Hi Tomasz,

For at least 90% reflection across the whole gap, write the 5 mm grating with $\Delta n = 3.0\times10^{-4}$. The dotted example falls short: going up it, you meet the yellow curve while still in the shading.

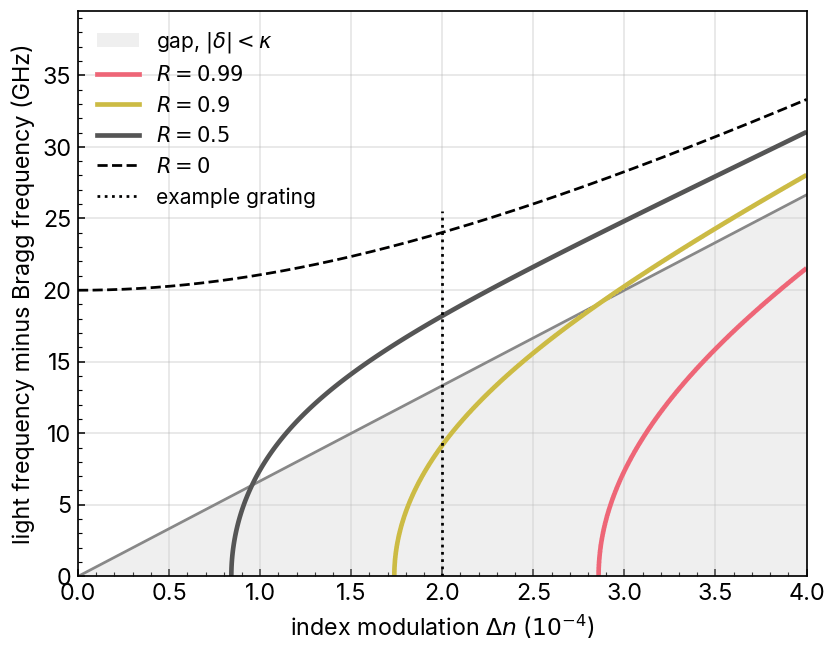

Here is how the choice builds up:

1. **Shading:** light here decays inside the grating instead of propagating. At our $\Delta n$, the gap reaches 20 GHz from the Bragg frequency.
2. **Yellow:** a finite grating leaks, even in the gap. Reflection exceeds 90% below this curve, so it must lie above the grey edge. Find where they cross; our value sits just to the right.
3. **Red:** drop straight down from that crossing. The curve starting almost exactly there tells you how well the Bragg frequency itself is reflected.
4. **Dark grey:** half the light still comes back at this curve, several GHz outside the gap.
5. **Dashed:** this is the first complete transmission. Its left end, 20 GHz, is the inverse of the grating's round-trip time (50 ps at mean index 1.5); the gap's half-width adds in quadrature: $\sqrt{20^2+20^2}\approx28$ GHz. Put the channel you want to pass there.

The curves come from coupled forward and backward waves in a uniform, lossless grating at 1500 nm. In this model, the same offsets apply below the Bragg frequency.

Best,
Leilani